**Lecturer:** Problem: a horizontal wafer spins at 300 rpm under a central stream of $Q=$ 16 cm³/s. The model rinse liquid has assumed kinematic viscosity $\nu=$ 20 mm²/s and assumed fluoride diffusivity $D=$ 100 µm²/s. From $r_0=$ 20 mm outward, the wall holds fluoride at an assumed $c_w=$ 1 mol/m³; the feed contains none. Find the mass-transfer coefficient $k$, defined by wall flux $J=kc_w$, at $r=$ 100 mm.

**Student:** What is the flow?

**Lecturer:** Premises: steady, axisymmetric flow, centrifugal force balanced by viscosity, and a shear-free surface. Inertia and Coriolis force are omitted. With $z$ measured up from the wall,

$$u=\frac{\omega^2r}{\nu}\left(hz-\frac{z^2}{2}\right),\qquad Q=2\pi r\int_0^h u\,dz=\frac{2\pi\omega^2r^2h^3}{3\nu}.$$

Solving for $h$ gives the wall shear rate:

$$\gamma=\frac{\omega^2rh}{\nu}=Gr^{1/3},\qquad G=\frac{\omega^2}{\nu}\left(\frac{3\nu Q}{2\pi\omega^2}\right)^{1/3}.$$

**Student:** Shear grows outward. So $k$ must too.

**Lecturer:** The solute layer also thickens. Take it thin, so $u=Gr^{1/3}z$. Continuity then gives the vertical velocity $-\tfrac23Gr^{-2/3}z^2$. Neglecting radial diffusion and ionic migration,

$$Gr^{1/3}z\,\frac{\partial c}{\partial r}-\frac23Gr^{-2/3}z^2\frac{\partial c}{\partial z}=D\frac{\partial^2c}{\partial z^2}.$$

Try $c=c_wf(\eta)$, $\eta=z/\delta(r)$. This gives $f''+3\eta^2f'=0$ if

$$Gr^{1/3}\delta^2\delta'+\frac23Gr^{-2/3}\delta^3=3D
\;\Rightarrow\;(r^2\delta^3)'=\frac{9D}{G}r^{5/3}.$$

With $\delta(r_0)=0$,

$$\delta^3=\frac{27D}{8G}r^{2/3}\left[1-\left(\frac{r_0}{r}\right)^{8/3}\right].$$

**Student:** And the flux?

**Lecturer:** The conditions $f(0)=1$, $f(\infty)=0$ and $\int_0^\infty e^{-\eta^3}d\eta=\Gamma(4/3)$ give $f'(0)=-1/\Gamma(4/3)$. Hence $k=D/[\delta\,\Gamma(4/3)]$. As $r_0/r\to0$,

$$\boxed{k=\frac{(D^2/9)^{1/3}}{\Gamma(4/3)}\left(\frac{8G}{3}\right)^{1/3}r^{-2/9}
=\frac{2}{3\Gamma(4/3)}\left(\frac{\gamma D^2}{r}\right)^{1/3}}$$

So $k$ falls outward.

**Student:** Numbers, with units.

**Lecturer:** The angular speed is $\omega=2\pi\,($300$)/(60\ \mathrm{s})=$ 31.4 s⁻¹. Then:

- Film thickness: $h=[3\nu Q/(2\pi\omega^2r^2)]^{1/3}$, with units $[(\mathrm{m^2/s})(\mathrm{m^3/s})/(\mathrm{s^{-2}\,m^2})]^{1/3}=\mathrm m$, is 249 µm.
- Wall shear rate: $\gamma=\omega^2rh/\nu$, with units $\mathrm{s^{-2}\,m\,m/(m^2/s)}=\mathrm{s^{-1}}$, is 1230 s⁻¹.
- Coefficient: the boxed law, with units $[\mathrm{s^{-1}(m^2/s)^2/m}]^{1/3}=\mathrm{m/s}$, gives $k=$ **3.71 µm/s**.
- Fluoride flux: $J=kc_w=$ 3.71 × 10⁻⁶ mol/(m² s).

**Student:** But your release starts at $r_0$, not zero.

**Lecturer:** Keep the bracket: $k$ is multiplied by $[1-(r_0/r)^{8/3}]^{-1/3}$, a rise of 0.46 %, to 3.73 µm/s.

The boxed law is compared with the coefficient that keeps the bracket, as functions of $r$ at 300 rpm, with $Q=$ 16 cm³/s, $\nu=$ 20 mm²/s, $D=$ 100 µm²/s and $r_0=$ 20 mm held fixed. Close to $r_0$ the boxed law is far too low, because the solute layer has only begun to grow there. Farther out the curves draw together: at $r=2r_0$ the bracket raises $k$ by only 5.9 %.

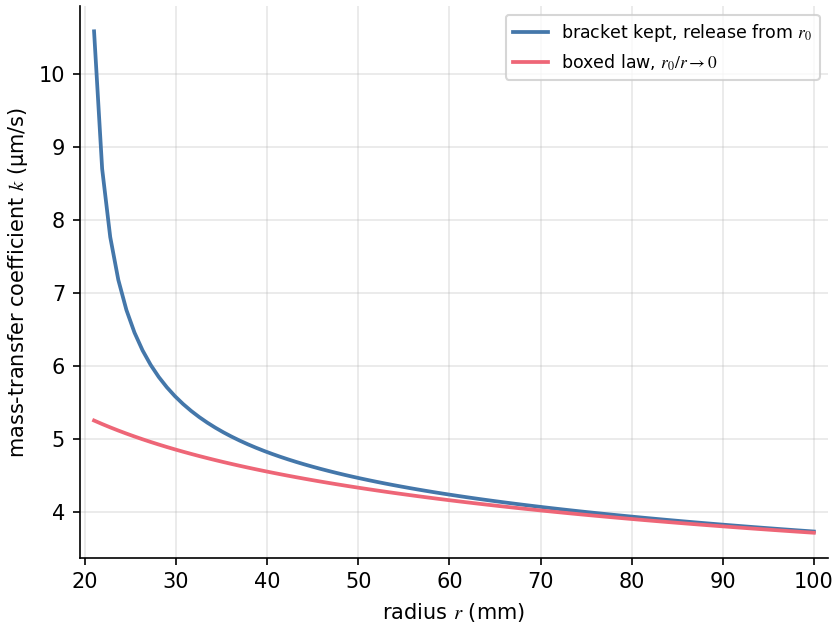

**Student:** Is the layer thin?

**Lecturer:** In the limiting law, $\delta=$ 30.2 µm, below the film thickness. At $z=\delta$, the linear profile overstates $u=\gamma z(1-z/2h)$ by a fraction $\delta/(2h)$ of the linear value: 6.1 %.

**Student:** Does the fluoride balance?

**Lecturer:** For $r_0\to0$, the film carries

$$2\pi r\int_0^\infty uc\,dz=\frac{\pi Gr^{4/3}\delta^2c_w}{3\Gamma(4/3)}=2\pi c_w\int_0^r k(r')r'\,dr'.$$

What leaves the wall is what the film carries.